# Centre-to-edge saturation time from radical recombination on a wafer

In the plasma step of an atomic layer deposition (ALD) cycle, consider radicals that enter the gap above a wafer at its rim and diffuse inward. Recombination on the wafer removes some of them on the way, so the centre receives a smaller flux than the edge and saturates later. This page derives the ratio of the two saturation times,

$$
\frac{t_\mathrm{centre}}{t_\mathrm{edge}}=I_0\!\left(\frac{R}{L}\right),\qquad L=\sqrt{\frac{4DH}{\gamma\bar v}} .
$$

Here $R$ is the wafer radius, $H$ the gap height, $D$ the diffusion coefficient of the radicals, $\bar v$ their mean thermal speed and $\gamma$ their recombination probability per collision with the wafer. $I_0$ and $I_1$ denote modified Bessel functions of the first kind.

## Premises

The wafer lies at $z=0$ and a parallel lid at $z=H$, with $H\ll R$. The radical number density $n(r,z)$ is symmetric about the axis $r=0$. The plasma step starts at $t=0$.

1. **Transport.** The radicals are dilute in a carrier gas at rest, at uniform pressure and temperature $T$. Their mean free path is much shorter than $H$, and they obey Fick's law with constant $D$. They are neither created nor destroyed in the gas within the gap.
2. **Supply.** The source holds the density at $n_e$ over the whole height of the rim $r=R$.
3. **Walls.** The lid reflects every radical. The wafer removes an incident radical by recombination with probability $\gamma\ll1$, independent of position, flux and coverage. The velocity distribution at the wafer is taken as Maxwellian.
4. **Surface reaction.** The precursor step leaves $N$ reactive sites per unit area, and each is converted by one radical. An incident radical converts a site with probability $s(1-\theta)$, where $\theta$ is the converted fraction. We take $s\ll\gamma$ and leave this consumption out of the radical balance.
5. **Thin gap.** The number $\beta=\gamma\bar vH/(4D)$ is much smaller than 1, and we replace the density at the wafer by its average over the gap height.
6. **Steady density.** The density is given its steady profile from $t=0$ onward.

Premises 4 to 6 are relaxed one at a time after the main derivation.

## Derivation

### Step 1. Flux to the wafer

Let $m$ be the radical mass and $u$ the velocity component toward the wafer. Weighting the Maxwell distribution by $u$ and integrating over approaching particles gives the incident flux

$$
\Gamma=n\int_0^\infty u\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mu^2/2k_BT}\,du=\frac{n\bar v}{4},
\qquad \bar v=\sqrt{\frac{8k_BT}{\pi m}}, \tag{1}
$$

with $n$ taken at $z=0$. By premise 3 the loss per unit area and time is $\gamma\Gamma=\kappa\,n(r,0)$, where $\kappa=\gamma\bar v/4$ has the dimension of a velocity.

### Step 2. Boundary-value problem

In a steady state without gas-phase sources or sinks, the diffusive flux $-D\nabla n$ has zero divergence:

$$
\frac1r\frac{\partial}{\partial r}\left(r\frac{\partial n}{\partial r}\right)+\frac{\partial^2n}{\partial z^2}=0 . \tag{2}
$$

The downward diffusive flux $D\,\partial n/\partial z$ equals the loss at the wafer and vanishes at the lid. With premise 2, the boundary conditions are

$$
D\frac{\partial n}{\partial z}\bigg|_{z=0}=\kappa\,n(r,0),\qquad
\frac{\partial n}{\partial z}\bigg|_{z=H}=0,\qquad n(R,z)=n_e . \tag{3}
$$

### Step 3. Average over the gap

Define $\bar n(r)=H^{-1}\int_0^H n\,dz$ and integrate (2) from $z=0$ to $H$. The second term becomes the difference of the slopes at lid and wafer, which is $-\kappa n(r,0)/D$ by (3). Hence

$$
DH\,\frac1r\frac{d}{dr}\left(r\frac{d\bar n}{dr}\right)=\kappa\,n(r,0). \tag{4}
$$

The slope at the wafer, continued over the height $H$, would change the density by the fraction $\kappa H/D=\beta$. Premise 5 takes this fraction as small and sets $n(r,0)=\bar n(r)$, which closes the equation:

$$
\frac1r\frac{d}{dr}\left(r\frac{d\bar n}{dr}\right)=\frac{\bar n}{L^2},
\qquad L^2=\frac{DH}{\kappa}=\frac{4DH}{\gamma\bar v}. \tag{5}
$$

A column of unit area holds $\bar nH$ radicals and loses $\kappa\bar n$ per unit time. The radical lifetime is therefore $H/\kappa$, and $L$ is the diffusion length $\sqrt{D\,(H/\kappa)}$ for that lifetime.

### Step 4. Radial profile

With $x=r/L$, equation (5) becomes the modified Bessel equation of order zero,

$$
x^2\frac{d^2\bar n}{dx^2}+x\frac{d\bar n}{dx}-x^2\bar n=0 .
$$

Its two independent solutions are $I_0(x)$ and $K_0(x)$. The function $K_0$ diverges logarithmically at $x=0$, so a finite density on the axis excludes it. The remaining solution is

$$
I_0(x)=\sum_{j=0}^\infty\frac{(x/2)^{2j}}{(j!)^2}, \tag{6}
$$

and the rim condition fixes its amplitude:

$$
\bar n(r)=n_e\,\frac{I_0(r/L)}{I_0(R/L)} . \tag{7}
$$

The series has positive coefficients and $I_0(0)=1$. The density thus rises monotonically from $n_e/I_0(R/L)$ at the centre to $n_e$ at the edge.

### Step 5. Saturation time

By premise 4 the sites are converted at the rate $N\,\partial\theta/\partial t=s(1-\theta)\Gamma$. Separating variables, inserting (1) and integrating from $\theta=0$ gives

$$
-\ln(1-\theta)=\frac{s\bar v}{4N}\int_0^t n\,dt' , \tag{8}
$$

where $n$ is the local density at the wafer. The coverage is thus set by the local dose $\int n\,dt'$. It approaches 1 asymptotically, so we define the saturation time as the time to reach a chosen coverage $\theta_*<1$, the same at every radius. For the steady profile (7) the dose is $\bar n(r)\,t$, and

$$
t_\mathrm{sat}(r)=\frac{4N}{s\bar v\,n_e}\,\ln\!\left(\frac{1}{1-\theta_*}\right)\frac{I_0(R/L)}{I_0(r/L)} . \tag{9}
$$

### Step 6. Centre-to-edge ratio

Set $t_\mathrm{centre}=t_\mathrm{sat}(0)$ and $t_\mathrm{edge}=t_\mathrm{sat}(R)$. The factors in front of the Bessel functions cancel in the quotient:

$$
\boxed{\;\frac{t_\mathrm{centre}}{t_\mathrm{edge}}=I_0(\Lambda),\qquad \Lambda=\frac RL=R\sqrt{\frac{\gamma\bar v}{4DH}}\;} \tag{10}
$$

## Consequences

The ratio contains none of $n_e$, $s$, $N$ and $\theta_*$. A stronger source shortens both times by the same factor and leaves their ratio unchanged. The ratio falls when $\gamma$ is lowered or the product $DH$ is raised.

For $\Lambda\ll1$, the first two terms of (6) give

$$
\frac{t_\mathrm{centre}}{t_\mathrm{edge}}\approx1+\frac{\gamma\bar vR^2}{16DH}.
$$

For $\Lambda\gg1$, the asymptotic form of $I_0$ gives the ratio $e^{\Lambda}/\sqrt{2\pi\Lambda}$.

The parameter $\Lambda=R/L$ alone fixes the ratio (10), which is plotted against it on a logarithmic scale together with the two limiting forms. The ratio stays near 1 while the diffusion length exceeds the wafer radius, reaching only 1.27 at $\Lambda=1$, and grows almost exponentially at large $\Lambda$. The vertical line marks the O-atom example worked out below, $\Lambda$ = 3.03, where the large-$\Lambda$ form is already only 5 % too low.

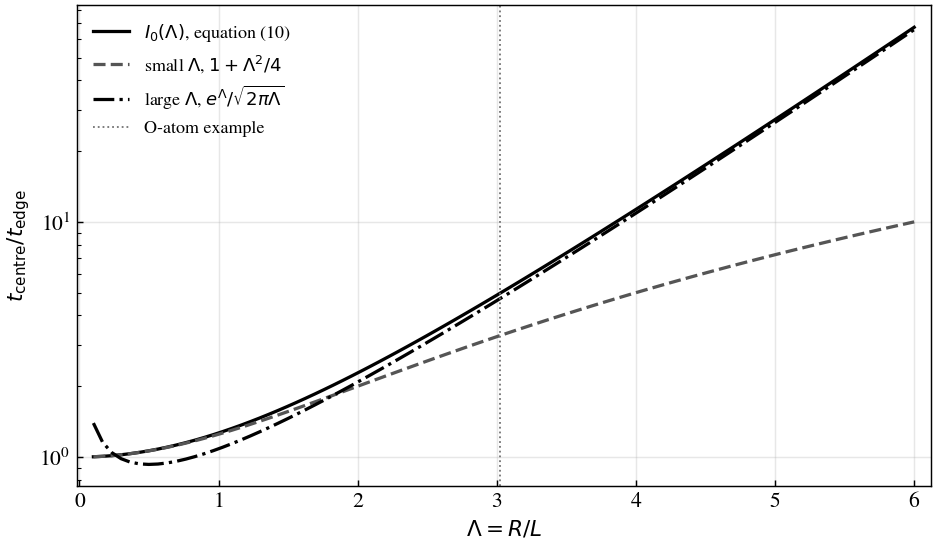

If the plasma step ends at $t_\mathrm{edge}$, equation (8) gives the coverage profile

$$
\theta(r)=1-(1-\theta_*)^{\bar n(r)/n_e}. \tag{11}
$$

With the further premise that the growth per cycle is proportional to $\theta$, equation (11) is also the growth per cycle as a fraction of its saturated value.

## Relaxing the premises

### Consumption by the surface reaction (premise 4)

When consumption is kept, the loss probability is $\gamma+s(1-\theta)$, which lies between $\gamma$ and $\gamma+s$. Let the density follow the coverage quasi-steadily. Compare two positive solutions of $\nabla^2n_i=q_in_i$ on the disc, with the same rim value and $q_2\ge q_1>0$. Their difference $w=n_1-n_2$ obeys

$$
\nabla^2w-q_1w=-(q_2-q_1)\,n_2\le0 .
$$

At a negative interior minimum of $w$ the left side would be positive, so $w\ge0$: more loss gives a lower density everywhere. The centre density therefore stays between the values of (7) for $\gamma$ and for $\gamma+s$. The edge time is fixed by $n_e$, so (8) gives

$$
I_0(\Lambda)\le\frac{t_\mathrm{centre}}{t_\mathrm{edge}}\le I_0\!\left(\Lambda\sqrt{1+s/\gamma}\right). \tag{12}
$$

### Variation across the gap (premise 5)

The products $I_0(\mu r/H)\cos[\mu(1-z/H)]$ satisfy (2) and the lid condition. The wafer condition requires $\mu\tan\mu=\beta$, whose positive roots $\mu_j$ lie between $(j-1)\pi$ and $(j-\tfrac12)\pi$ for $j=1,2,\dots$ The corresponding cosines are orthogonal over the gap height. Projecting the uniform rim density on them gives the coefficients $4\sin\mu_j/(2\mu_j+\sin2\mu_j)$. Evaluating the sum at $r=0$, $z=0$ and using (8) yields

$$
\frac{t_\mathrm{edge}}{t_\mathrm{centre}}=\frac{n(0,0)}{n_e}=\sum_{j=1}^\infty\frac{2\sin2\mu_j}{2\mu_j+\sin2\mu_j}\,\frac{1}{I_0(\mu_jR/H)} . \tag{13}
$$

Terms with $j\ge2$ have Bessel denominators larger than $I_0(\pi R/H)$, and for $H\ll R$ we drop them. Expanding $\mu\tan\mu=\mu^2+\mu^4/3+\dots$ gives $\mu_1\approx\sqrt\beta\,(1-\beta/6)$, and the first prefactor becomes $1-\beta/3$. Since $\sqrt\beta\,R/H=\Lambda$, to first order in $\beta$

$$
\frac{t_\mathrm{centre}}{t_\mathrm{edge}}\approx I_0(\Lambda)\left[1+\frac\beta3-\frac{\beta\Lambda}{6}\frac{I_1(\Lambda)}{I_0(\Lambda)}\right]. \tag{14}
$$

Because $I_1<I_0$, this reduces to (10) when both $\beta$ and $\beta\Lambda$ are small.

### Filling of the gap (premise 6)

Let the gap be empty at $t=0$ and obey $\partial\bar n/\partial t=D(\nabla^2\bar n-\bar n/L^2)$. A Laplace transform with variable $p$ replaces $L^{-2}$ in (5) by $L^{-2}+p/D$ and the rim value by $n_e/p$. The transformed centre density is then $n_e/[p\,I_0(R\sqrt{L^{-2}+p/D})]$. The total dose missing at the centre, divided by the steady density there, is the time

$$
t_d=\lim_{p\to0}\frac1p\left[1-\frac{I_0(\Lambda)}{I_0\big(R\sqrt{L^{-2}+p/D}\big)}\right]=\frac{RL}{2D}\,\frac{I_1(\Lambda)}{I_0(\Lambda)} . \tag{15}
$$

By the maximum principle for the diffusion equation, the density never exceeds its steady value. The dose missing at any finite time is thus at most the total, and filling delays $t_\mathrm{centre}$ by at most $t_d$.

## Numerical illustration: O atoms over a 300 mm wafer

Take the oxygen step of a model SiO₂ process, with O atoms of mass 16 amu at 500 K, a gap of 10 mm and a target coverage $\theta_*$ of 0.99. The following parameters are assumed, so the results describe this model and no measured SiO₂ surface.

| Assumed parameter | Value |
|---|---|
| Diffusion coefficient $D$ | 0.05 m²/s |
| Recombination probability $\gamma$ | 0.001 |
| Reaction probability $s$ | 0.00005 |
| Site density $N$ | 5 nm⁻² |
| Rim density $n_e$ | 5 × 10²⁰ m⁻³ |

Equation (1) gives a mean speed of 813 m/s. The mean free path, defined here as $3D/\bar v$, is 0.18 mm, less than a tenth of the gap. The number $\beta$ is 0.041 and $s/\gamma$ is 0.050, both below one tenth.

Equation (5) gives a diffusion length $L$ of 49.6 mm, so $\Lambda$ is 3.03. By (10), **the centre takes 4.98 times as long to saturate as the edge**. Equations (7), (9) and (11) give the profile across the wafer:

| Radius | $\bar n/n_e$ | $t_\mathrm{sat}$ (s) | $\theta$ at $t_\mathrm{edge}$ |
|---|---|---|---|
| $0$ | 0.201 | 22.6 | 0.603 |
| $R/3$ | 0.255 | 17.8 | 0.691 |
| $2R/3$ | 0.463 | 9.78 | 0.881 |
| $R$ | 1 | 4.53 | 0.99 |

Keeping the consumption by the surface reaction places the ratio between 4.98 and 5.29, by (12). Resolving the variation across the gap with the first two terms of (13) gives 4.97, which is 0.30 % below (10). Filling the gap delays the centre by at most 60 ms, by (15), which is less than one hundredth of $t_\mathrm{centre}$.

Under premises 1 to 6, a plasma step of 4.53 s brings the edge to the target coverage and leaves the centre at a coverage of 0.60. Bringing the whole wafer to the target takes 22.6 s.